# Migration length from diffusion-limited pairing

## Statement

A substitutional dopant atom A is immobile until it captures a self-interstitial I. The pair AI diffuses with diffusivity $d_{AI}$ until it dissociates. The premises are:

- Every I that reaches distance $R$ from A is captured. A and I do not interact at larger distances, and the flow of I to A is steady.
- Pairs are lost by the reverse reaction alone.
- All species are dilute, with $C_{AI}=K_{AI}C_sC_I$ at equilibrium. Here $C_s$ is the concentration of substitutional A, and $K_{AI}$ has the dimension of a volume.

Then the capture rate $g$ per substitutional atom, the dissociation rate $r$ per pair and the migration length $L$, defined by $L^2=d_{AI}/r$, are

$$g=4\pi R D_I C_I,\qquad r=\frac{4\pi R D_I}{K_{AI}},\qquad L^2=\frac{d_{AI}K_{AI}}{4\pi R D_I}.$$

At fixed $R$, $D_I$, $d_{AI}$ and $K_{AI}$, $L$ does not depend on the self-interstitial supersaturation, while $g$ is proportional to $C_I$.

**Inversion.** Let $N$ independent atoms start as substitutional atoms at depth displacement $x=0$, with $C_I$ uniform and constant for a time $t$. Let $f$ be the fraction never captured and $v$ the mean of $x^2$. In the limit of pair lifetimes short against $t$ and $1/g$, at fixed $L$,

$$m\equiv gt=-\ln f,\qquad L^2=\frac{v}{2m}.$$

To first order in the sampling errors, the relative standard error of $L$ is

$$s_L=\frac{1}{2\sqrt N}\left[2+\frac4m+\frac{e^m-1}{m^2}\right]^{1/2}.$$

## Problem

Two runs of a kinetic calculation model indium in silicon at 850 °C. Each follows 10000 indium atoms. Run 1 has the equilibrium concentration of self-interstitials, and run 2 has a raised one. The other model parameters are the same in both runs. The output below was made up for this exercise and rounded.

| Run | $t$ (s) | $f$ | $v$ (nm²) |
|---|---|---|---|
| 1 | 200 | 0.371 | 2.90 |
| 2 | 100 | 0.133 | 5.74 |

With an assumed capture radius $R=$ 0.5 nm, find $g$ and $L$ for each run, the supersaturation in run 2, and the combinations $D_IC_I$ and $d_{AI}K_{AI}/D_I$. Give the standard errors.

## Proof of the rates and of the migration length

**Capture.** Around one atom A, the steady interstitial concentration obeys $(\rho^2c')'=0$, with $c(R)=0$ and $c(\infty)=C_I$. Hence $c=C_I(1-R/\rho)$. The inward flow through any sphere around A is

$$g=4\pi\rho^2D_I\,c'(\rho)=4\pi R D_I C_I.$$

**Dissociation.** Detailed balance equates the two reaction rates at equilibrium, $gC_s=rC_{AI}$. Inserting $C_{AI}=K_{AI}C_sC_I$ gives $r=g/(K_{AI}C_I)=4\pi RD_I/K_{AI}$. The concentration $C_I$ cancels. Since $r$ is the rate constant of a first-order reaction of the pair, it keeps this value when $C_I$ departs from equilibrium.

**Migration.** A pair lives for a time $\tau$ with probability density $re^{-r\tau}$. During that time its depth displacement is Gaussian with variance $2d_{AI}\tau$. The characteristic function of one migration event is therefore

$$\int_0^\infty re^{-r\tau}e^{-d_{AI}k^2\tau}\,d\tau=\frac{1}{1+L^2k^2},\qquad L^2=\frac{d_{AI}}{r}.$$

This is the Fourier transform of $e^{-|x|/L}/(2L)$. Thus $L$ is the decay length of the displacement distribution, and the mean square displacement of one event along the depth axis is $2L^2$. Inserting $r$ gives the stated $L^2$.

## Proof of the inversion

In the limit of short pair lifetimes, an atom is substitutional for all but a vanishing part of $t$. Captures then form a Poisson process with mean number $m=gt$, so $f=e^{-m}$. Summing over the number of events gives the characteristic function of the total displacement:

$$\varphi(k)=\exp\left[-\frac{mL^2k^2}{1+L^2k^2}\right].$$

Its derivatives at $k=0$ give

$$\langle x^2\rangle=2mL^2,\qquad \langle x^4\rangle=24mL^4+12m^2L^4.$$

The first moment relation is $L^2=v/(2m)$.

## How the errors carry through

From $\ln L^2=\ln v-\ln(-2\ln f)$, small deviations obey

$$\delta\ln L^2=\frac{\delta v}{v}+\frac{\delta f}{fm}.$$

The sampling variances follow from the moments and from the binomial law:

$$\frac{\operatorname{var}v}{v^2}=\frac1N\left(2+\frac6m\right),\qquad \frac{\operatorname{var}f}{f^2}=\frac{1-f}{Nf}=\frac{e^m-1}{N}.$$

The two data come from the same atoms and are correlated. An atom that was never captured has $x=0$, so the mean product of its indicator with $x^2$ vanishes, and $\operatorname{cov}(f,v)=-fv/N$. This contributes $-2/(Nm)$ to the variance of $\ln L^2$:

$$\operatorname{var}\ln L^2=\frac1N\left[2+\frac6m+\frac{e^m-1}{m^2}-\frac2m\right].$$

Since $\delta\ln L=\tfrac12\delta\ln L^2$, this proves the formula for $s_L$. The relative standard error of $g=m/t$ is $s_g=\sqrt{(e^m-1)/N}/m$.

**Best run time.** The derivative of the bracket in $s_L$ is $h(m)/m^3$ with $h=(m-2)e^m-4m+2$. Here $h(0)=0$, $h'(0)=-5$ and $h''=me^m>0$ for $m>0$. So $h$ has one positive root, where it changes from negative to positive. The error of $L$ at given $N$ is therefore least at $m=$ 2.62, which corresponds to $f=$ 0.0729.

The error of $L$ falls steeply at small $m$, passes through a broad minimum and rises again at large $m$. The curve is $s_L$ for $N=$ 10000 atoms, and the vertical lines mark the minimum and the values $m=-\ln f$ of the two runs. Both runs are shorter than the best run time, but run 2 comes close to the least error.

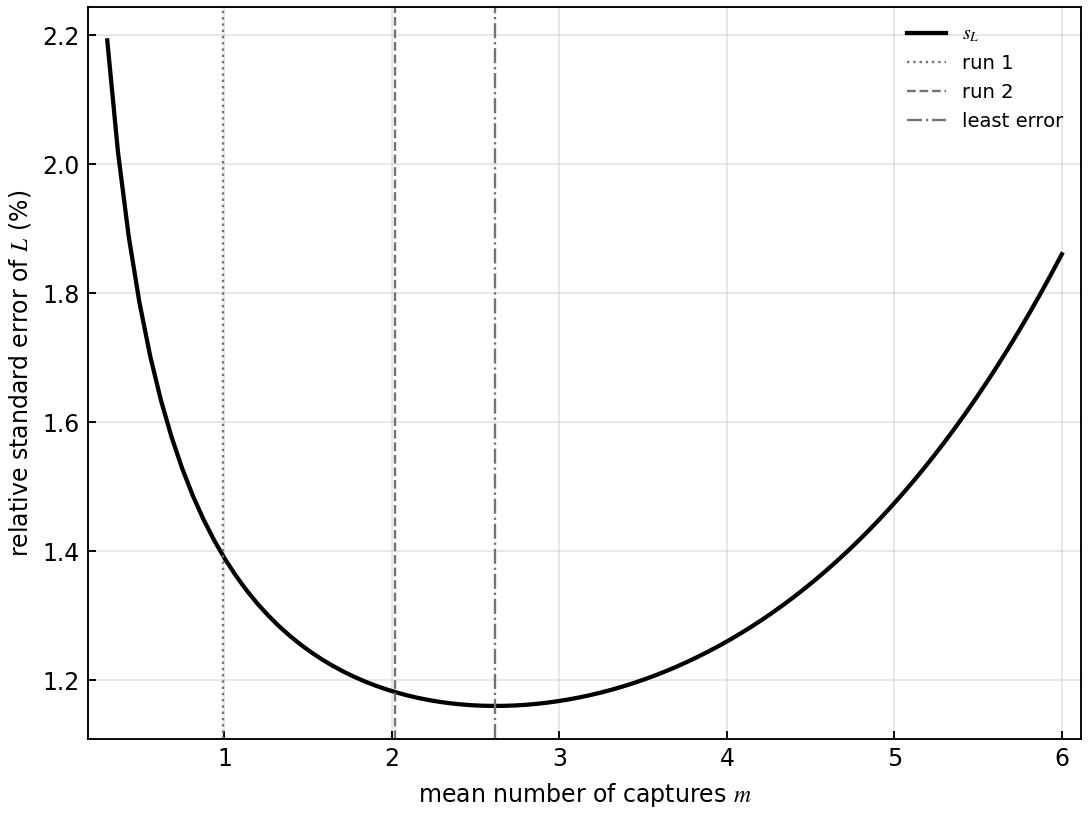

## Solution

| Quantity | Run 1 | Run 2 |
|---|---|---|
| $m$ | 0.992 | 2.02 |
| $g$ (s⁻¹) | 0.00496 | 0.0202 |
| standard error of $g$ (%) | 1.3 | 1.3 |
| $L$ (nm) | 1.209 | 1.193 |
| standard error of $L$ (nm) | 0.017 | 0.014 |

The two lengths differ by 0.017 nm. The standard error of this difference, for independent runs, is 0.022 nm. The data thus agree with one common $L$ within this error.

**Supersaturation.** With $R$ and $D_I$ unchanged, the ratio of the capture rates is the ratio of the interstitial concentrations:

$$S=\frac{g_2}{g_1}=\frac{m_2t_1}{m_1t_2}.$$

This gives $S=$ 4.07 ± 0.074, where the relative errors of the two rates add in quadrature.

**Common length.** Averaging $\ln L$ with weights $1/s_L^2$ gives $L=$ 1.200 nm ± 0.011 nm.

**Parameter combinations.** For the assumed $R$, run 1 gives

$$D_IC_I=\frac{g_1}{4\pi R},$$

which is 7890 cm⁻¹ s⁻¹ with a standard error of 1.3 %. The common length gives

$$\frac{d_{AI}K_{AI}}{D_I}=4\pi RL^2,$$

which is 9.04 nm³ with a standard error of 1.8 %. These errors hold at fixed $R$. A relative change $\epsilon$ of $R$ multiplies the second combination by $1+\epsilon$ and divides the first by $1+\epsilon$.

**What the data leave open.** The distribution of the data depends on the model parameters through $g$ and $L$. Replacing $D_I$, $C_I$ and $K_{AI}$ by $aD_I$, $C_I/a$ and $aK_{AI}$ leaves both unchanged for any $a>0$, within the short-lifetime limit. The data therefore cannot fix these three parameters singly.

**Rounding.** The last printed digits allow shifts of up to 0.0005 in $f$ and 0.005 nm² in $v$. To first order, the largest resulting relative shift of $L$ is

$$\frac12\left(\frac{|\delta v|}{v}+\frac{|\delta f|}{fm}\right).$$

It is 0.15 % in run 1 and 0.14 % in run 2, less than a fifth of the respective sampling error.